# One-sixth error threshold for restoring majority magnets

**Result.** Build a tree of three-input majority gates, each of which inverts its output with independent probability $e$, where $0\le e\le 1/2$. A stable bit error $p$ below $1/2$ exists if and only if

$$e<\frac16 .$$

For such $e$ the stable error is

$$p_*=\frac12\left(1-\sqrt{\frac{1-6e}{1-2e}}\right).$$

This page derives the result twice. Route A counts wrong inputs and finds the error probabilities that repeat from level to level. Route B compares two opposite messages sent through the same noisy tree and asks whether the root can still tell them apart.

## Model and conventions

Each gate is a model domain-wall device. The position of a wall in its output track encodes 0 or 1, and the intended output is the majority of three input bits. A pinning error means here that the wall ends at the position encoding the complement of that majority. Its probability is $e$ for both output values. The worked case has $e$ equal to 0.1.

The tree restores one bit:

- All leaves are meant to carry the same bit, the *correct value*.
- Each leaf is wrong independently with probability $p_0$.
- Each gate takes its inputs from three separate subtrees of equal depth.
- $p_n$ is the probability that an output at level $n$ differs from the correct value, with the leaves at level 0.

The three subtrees share no leaves and no gates, so the three input errors of any gate are independent. A *state* is an error probability that repeats from one level to the next. It is *stable* if all sufficiently close starting errors converge to it.

## Route A: count wrong inputs and find the fixed points

### Step 1: the recursion

Let each input be wrong with probability $p$. The majority is wrong when two or three inputs are wrong:

$$m(p)=3p^2(1-p)+p^3=3p^2-2p^3 .$$

The gate output is wrong in two exclusive cases: the majority is right and the gate inverts it, or the majority is wrong and the gate leaves it alone. Hence

$$p'=e\,[1-m(p)]+(1-e)\,m(p)=e+(1-2e)(3p^2-2p^3)\equiv F(p).$$

### Step 2: factor the fixed-point equation

A state satisfies $F(p)=p$. One solution is $p=1/2$, because $m(1/2)=1/2$. To take out this factor, use

$$3p^2-2p^3=p-p(1-p)(1-2p).$$

Then

$$\begin{aligned}
F(p)-p&=e+(1-2e)p-p-(1-2e)p(1-p)(1-2p)\\
&=e(1-2p)-(1-2e)p(1-p)(1-2p)\\
&=(1-2p)\,\bigl[e-(1-2e)\,p(1-p)\bigr].
\end{aligned}$$

Any state other than $p=1/2$ therefore obeys

$$(1-2e)\,p(1-p)=e .$$

### Step 3: read off the threshold

At $e=1/2$ this condition reads $0=1/2$ and has no solution. For $e<1/2$, divide by $1-2e$:

$$p(1-p)=\frac{e}{1-2e}.$$

As $p$ runs from 0 up to, but not including, $1/2$, the left side rises continuously from 0 towards $1/4$ without reaching it. A solution below $1/2$ thus exists exactly when

$$\frac{e}{1-2e}<\frac14\quad\Longleftrightarrow\quad 4e<1-2e\quad\Longleftrightarrow\quad e<\frac16 .$$

The smaller root of the quadratic is $p_*$:

$$p_*=\frac12\left(1-\sqrt{1-\frac{4e}{1-2e}}\right)=\frac12\left(1-\sqrt{\frac{1-6e}{1-2e}}\right).$$

### Step 4: check stability

The derivative of the recursion is

$$F'(p)=6(1-2e)\,p(1-p).$$

At $p_*$ the fixed-point condition replaces $(1-2e)p(1-p)$ by $e$, so

$$F'(p_*)=6e .$$

For $e<1/6$ this slope is at least 0 and less than 1. A small deviation from $p_*$ is multiplied by $6e$ per level to first order, so the state is stable. At the state $p=1/2$ the slope is $F'(1/2)=\tfrac32(1-2e)$, which exceeds 1 for the same range $e<1/6$. There, a small bias away from $1/2$ grows.

This completes Route A.

## Route B: send two opposite messages through the same noise

### Step 1: rewrite the noise as coin tosses

Replace each gate's inversion rule by the following one. With probability $1-2e$ the gate outputs the majority. With probability $2e$ it ignores its inputs and outputs a fair coin toss. The coin disagrees with the majority half the time, so the output is wrong relative to the majority with probability $2e\cdot\tfrac12=e$, as before.

Treat the leaves likewise: with probability $2p_0$ a leaf shows a fair coin toss, and otherwise it shows the correct value.

Now run two histories of the tree. In the first the correct value is 0, in the second it is 1. Both use the same choices of which nodes toss coins and the same coin results.

### Step 2: follow the pairs of bits

Write a node's bits in the two histories as a pair (first, second). A leaf can show $(0,0)$, $(0,1)$ or $(1,1)$. The pair $(1,0)$ is absent at the leaves and cannot arise later: changing inputs from 0 to 1 never changes a majority from 1 to 0, and a coin toss gives equal bits.

Let $d$ be the probability of $(0,1)$, the pair that still distinguishes the messages. Exchanging the two histories and also exchanging 0 with 1 leaves the rules unchanged and turns $(0,0)$ into $(1,1)$. These two pairs thus have equal probability, $(1-d)/2$ each.

In the second history, a wrong output is a 0, which occurs in the pair $(0,0)$. Therefore

$$p=\frac{1-d}{2},\qquad d=1-2p .$$

A stable error below $1/2$ is the same thing as a stable positive $d$.

### Step 3: count the inputs that keep the messages apart

The two majorities differ when the first history has at least two zeros and the second has at least two ones. This requires at most one $(1,1)$ and at most one $(0,0)$ among the three inputs. The possibilities are:

| Input pairs, in any order | Probability |
|---|---|
| three $(0,1)$ | $d^3$ |
| two $(0,1)$, one pair of equal bits | $3d^2(1-d)$ |
| one each of $(0,1)$, $(0,0)$, $(1,1)$ | $6d\left(\frac{1-d}{2}\right)^2$ |

Their sum is

$$d^3+3d^2-3d^3+\tfrac32\,(d-2d^2+d^3)=\frac{3d-d^3}{2}.$$

The difference survives the gate if no coin is tossed, which gives

$$d_{n+1}=h(d_n),\qquad h(d)=(1-2e)\,\frac{3d-d^3}{2}.$$

### Step 4: at or above one sixth, the message is lost

If $e\ge1/6$, then $1-2e\le2/3$ and

$$d_{n+1}\le d_n-\frac{d_n^3}{3}.$$

The sequence $d_n$ is non-increasing and non-negative, so it has a limit $L$. Taking the limit on both sides gives $L\le L-L^3/3$, hence $L=0$. Every initial difference dies out and $p_n\to1/2$. A state with $p<1/2$ would keep the same positive $d$ at every level, so none exists.

### Step 5: below one sixth, the message survives

If $e<1/6$, define

$$D=\sqrt{\frac{1-6e}{1-2e}},\qquad 0<D\le1 .$$

The change per level is

$$h(d)-d=\frac{(1-2e)\,d}{2}\,(D^2-d^2).$$

Thus $d$ rises when $0<d<D$, falls when $d>D$, and stays put at $D$. It cannot jump across $D$, because

$$h'(d)=\tfrac32(1-2e)(1-d^2)$$

is positive for $0\le d<1$, so $h$ preserves order on $[0,1]$. Each sequence with $0<d_0\le1$ is therefore monotone and bounded. By continuity its limit is a fixed point of $h$, and that limit is positive: a rising sequence stays above its start, and a falling one stays at or above $D$. The one positive fixed point is $D$, so $d_n\to D$.

Consequently $p_n\to(1-D)/2=p_*$ for every leaf error $p_0<1/2$. The state is stable, which completes Route B.

## Worked case

For $e$ equal to 0.1, the stable bit error is 0.146, and small deviations from it shrink by a factor of 0.600 per level to first order. The stable error exceeds $e$ because wrong majorities add to the gate's own errors.

The curve flattens as it approaches $e=1/6$ at $p_*=1/2$, so just below the threshold a small increase in gate error raises the stable bit error sharply. Plotted is the gate error $e$ that belongs to each stable bit error $p_*$, from the fixed-point condition of Route A. The marked lines for the worked case meet on the curve, at $e$ = 0.1 and $p_*$ = 0.146.

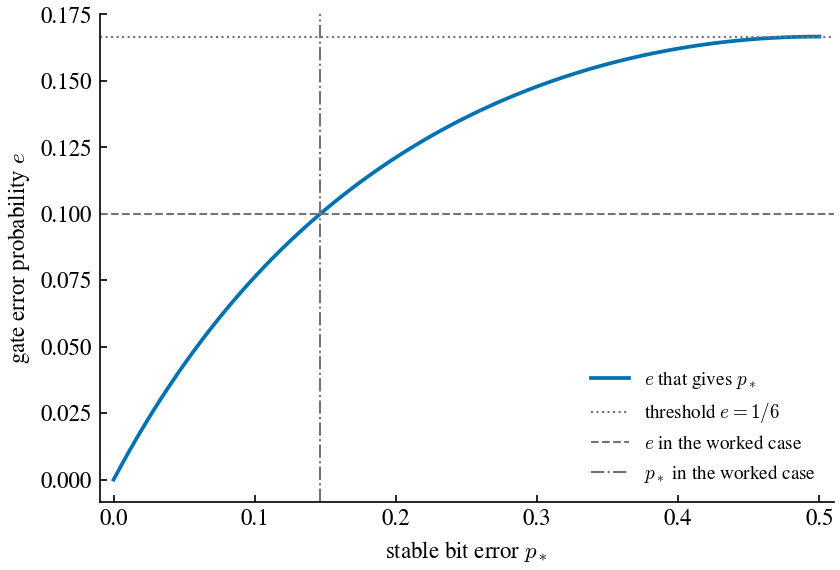

The table starts from an assumed leaf error of 0.3. For comparison, the last column uses an assumed gate error of 0.2, which lies above the threshold.

| Level | $p_n$ at $e$ = 0.1 | $p_n$ at $e$ = 0.2 |
|---|---|---|
| 0 | 0.3 | 0.3 |
| 1 | 0.2728 | 0.3296 |
| 2 | 0.2461 | 0.3526 |
| 3 | 0.2215 | 0.3712 |
| 4 | 0.2004 | 0.3866 |
| 5 | 0.1835 | 0.3997 |
| 6 | 0.1709 | 0.4109 |

The first column of errors falls towards $p_*$. The second rises towards $1/2$, where the output carries no information about the correct value.

## What each route assumes

**Both routes** assume independent leaf errors, independent gate errors, separate subtrees, and the same $e$ at every gate for both output values.

**Route A** needs the error probability of a single history. Its stability test is local: the slope $6e$ establishes convergence from starting errors close to $p_*$.

**Route B** also uses $e\le1/2$ and $p_0\le1/2$, so that $2e$ and $2p_0$ can serve as coin-toss probabilities. It uses two properties of the majority function: changing an input from 0 to 1 never lowers the output, and inverting all inputs inverts the output. The shared coins are a device of the proof and leave the statistics of each single history unchanged. In return, the route establishes convergence from every $p_0<1/2$.

**Check what "pinning error" counts.** Suppose instead that a pinned wall leaves the *previous* output bit in place, with probability $q$.

- If that old bit is 0 or 1 with equal probability, independently for each gate and of everything else in the tree, half of the pinned outputs are wrong on average. Then $e=q/2$, and the threshold becomes $q<1/3$. With $q$ equal to 0.1, the stable bit error is 0.0590.
- If every output is reset to 0 before use, a pinned wall causes an error when the majority is 1 and none when it is 0. The premise of equal error probabilities fails, and neither derivation applies.